# Two electrons in a periodic cell: how does the error left by a correlation factor respond to its form, its range, the cell size and the cutoff?

I have two electrons in a singlet state with zero total momentum, in a periodic cubic cell of side $L$ = 5 bohr with a neutralising background. I use atomic units. My basis holds the plane waves $e^{i\mathbf G\cdot\mathbf r}$ in $\mathbf r=\mathbf r_1-\mathbf r_2$, with $\mathbf G=2\pi\mathbf n/L$ and integer vectors $\mathbf n$ obeying $n^2\le N=2$. All higher waves are supplied by half of a Slater or a Yukawa–Coulomb correlation factor,

$$f_S(r)=-\frac{e^{-gr}}{g},\qquad f_Y(r)=-\frac{2}{g^2}\,\frac{1-e^{-gr}}{r}.$$

I start from $f_Y$ with $g^2=\omega_p$, where $\omega_p=\sqrt{8\pi/L^3}$ is the plasma frequency at the density $2/L^3$. Does the remaining error in the second-order energy rise or fall, and by how much, if I

1. switch to $f_S$ at the same $g$,
2. double $g$,
3. double $L$ at fixed $g$ and $N$,
4. double $L$ at fixed $N$ while keeping $g^2=\omega_p$,
5. double the cutoff wave number, so that $N=8$?

## Answer

Changes 1 to 4 raise the error and change 5 lowers it. Signs and sizes follow from the Fourier transforms of the two factors.

### The factors in reciprocal space

For a radial function define

$$\tilde f(q)=\int f(r)\,e^{-i\mathbf q\cdot\mathbf r}\,d^3r=\frac{4\pi}{q}\int_0^\infty r f(r)\sin(qr)\,dr .$$

The transform of $e^{-gr}/r$ is $4\pi/(q^2+g^2)$. Applying $-\partial/\partial g$ gives $8\pi g/(q^2+g^2)^2$ for $e^{-gr}$, and the limit $g\to0$ gives $4\pi/q^2$ for $1/r$ at $q\ne0$. Hence

$$\tilde f_S=-\frac{8\pi}{(q^2+g^2)^2},\qquad \tilde f_Y=-\frac{8\pi}{q^2(q^2+g^2)} .$$

Near the origin $f_S=-1/g+r+\dots$ and $f_Y=-2/g+r+\dots$, so in both cases $f/2$ has the slope $1/2$ that Kato's cusp condition requires of the first-order singlet wave function. At large $r$, $f_Y/2$ approaches $-1/(g^2r)$, which is the plasmon form $-1/(\omega_p r)$ for your choice of $g$.

Both transforms are the common tail $-8\pi/q^4$ times a weight that tends to 1 at large $q$:

$$\tilde f=-\frac{8\pi}{q^4}\,w,\qquad w_Y=\frac{q^2}{q^2+g^2},\qquad w_S=w_Y^2 .$$

### The error as a lattice sum

At zero total momentum, with constant terms dropped, the Hamiltonian is

$$H=-\nabla^2+\sum_{\mathbf G\ne0}v_G\,e^{i\mathbf G\cdot\mathbf r},\qquad v_G=\frac{4\pi}{L^3G^2}.$$

Take $-\nabla^2$ as the unperturbed part and write $\psi=1+\sum_{\mathbf G\ne0}c_Ge^{i\mathbf G\cdot\mathbf r}$ with real $c_G$. I evaluate the second-order energy with the Hylleraas functional,

$$J=\sum_{\mathbf G\ne0}\left(G^2c_G^2+2v_Gc_G\right).$$

Its minimum, $E_2=-\sum_{\mathbf G\ne0}v_G^2/G^2$, lies at $c_G=-4\pi/(L^3G^4)$. Inside the basis the coefficients take these optimal values. Outside it they are fixed at $c_G=\tilde f(G)/(2L^3)$, which is $w$ times the optimal value. Completing the square gives the error

$$\Delta=J-E_2=\frac{1}{4\pi^4}\sum_{n^2>N}\frac{(1-w)^2}{n^6}.$$

With $s=n^2$ and $x=(gL/2\pi)^2$,

$$1-w_Y=\frac{x}{s+x},\qquad 1-w_S=(1-w_Y)(1+w_Y).$$

Your starting point has $g$ = 0.670 bohr⁻¹, $x$ = 0.284 and $E_2$ = −21.6 millihartree. With no factor ($w=0$) the basis misses 2.31 millihartree. With $f_Y$ the error is $\Delta_0$ = 9.06 microhartree.

### Predictions by reasoning

Every term of $\Delta$ is positive. If a change multiplies each term by a number that increases with $s$, then $\Delta/\Delta_0$ lies between that multiplier at the first omitted shell, $s=3$, and its limit for $s\to\infty$.

**1. Slater factor.** The multiplier is $(1+w_Y)^2$, which increases with $s$. The error rises by a factor between $[(6+x)/(3+x)]^2$ and 4.

**2. Doubled $g$.** Replacing $x$ by $\lambda x$ multiplies each term by

$$\lambda^2\left(\frac{s+x}{s+\lambda x}\right)^2 .$$

For $\lambda>1$ this exceeds 1 and increases with $s$ towards $\lambda^2$. Here $\lambda=4$, so the error rises by less than a factor of 16.

**3. Doubled $L$ at fixed $g$.** At fixed $N$, the parameters $g$ and $L$ enter $\Delta$ through the single combination $x$. Again $\lambda=4$, and the effect equals that of change 2.

**4. Doubled $L$ with $g^2=\omega_p$.** Now $g^2\propto L^{-3/2}$, so $x\propto L^{1/2}$ and $\lambda=\sqrt2$. The error rises by less than a factor of 2.

**5. Doubled cutoff.** Positive terms are removed, so the error falls. To estimate by how much, put $1-w_Y\approx x/n^2$ for $n^2\gg x$. Then replace the sum by an integral outside a sphere of radius $R$ whose volume $4\pi R^3/3$ equals the number $P$ of plane waves in the basis:

$$\Delta\approx\frac{1}{4\pi^4}\int_R^\infty\frac{x^2}{n^{10}}\,4\pi n^2\,dn=\frac{x^2}{7\pi^3R^7}\propto P^{-7/3}.$$

The same integral with $w=0$ gives $1/(3\pi^3R^3)\propto P^{-1}$, so the factor steepens the convergence. Your change takes $P$ from 19 to 93.

### Calculation

Summing $\Delta$ directly over $|n_x|,|n_y|,|n_z|\le10$ gives:

| Change | Predicted $\Delta/\Delta_0$ | Calculated $\Delta/\Delta_0$ | $\Delta$ (microhartree) |
|---|---|---|---|
| 1. Slater factor | 3.66 to 4 | 3.71 | 33.6 |
| 2. $2g$ | 10.1 to 16 | 10.8 | 97.4 |
| 3. $2L$, fixed $g$ | 10.1 to 16 | 10.8 | 97.4 |
| 4. $2L$, $g^2=\omega_p$ | 1.86 to 2 | 1.88 | 17.0 |
| 5. $N=8$ | about 0.0246 | 0.0261 | 0.237 |

The shell $s=3$ carries 63% of $\Delta_0$. Since this is more than half, the first four ratios lie nearer their lower bounds than their upper bounds. The integral estimate for change 5 is within a tenth of the summed ratio.

For either factor, every term of $\Delta$ decreases as $g$ is lowered and vanishes as $g\to0$, because the optimal coefficients are those of the tail $-8\pi/q^4$ itself. For this pair at second order, with the factor's amplitude fixed at $1/2$, the choice $g^2=\omega_p$ therefore does not minimise the error: any smaller positive $g$ lowers it.

How does the error behave over the whole range from a long-ranged factor to a short-ranged one? The plot shows $\Delta$ against $x$ for both factors at $N=2$ and for $f_Y$ at $N=8$, with vertical lines at your starting point, $x$ = 0.284, and at $x$ = 1.14, reached by change 2 or 3. At small $x$ all three curves grow as $x^2$, with the Slater error nearly 4 times the Yukawa–Coulomb error in the same basis, while at large $x$ the two curves for $N=2$ level off towards the 2.31 millihartree missed with no factor.

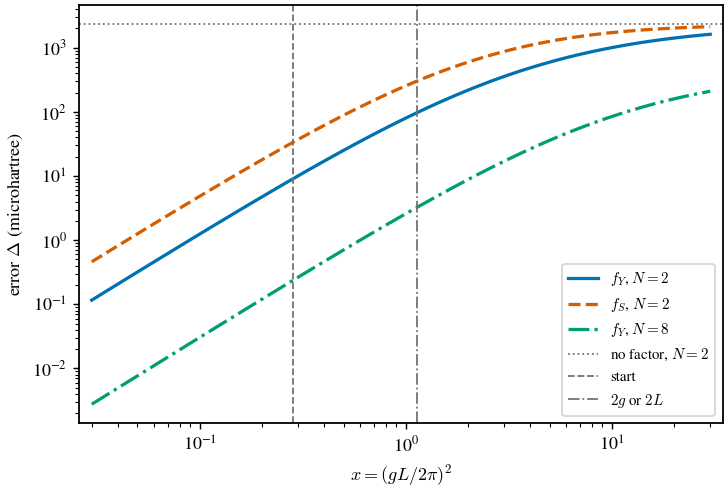

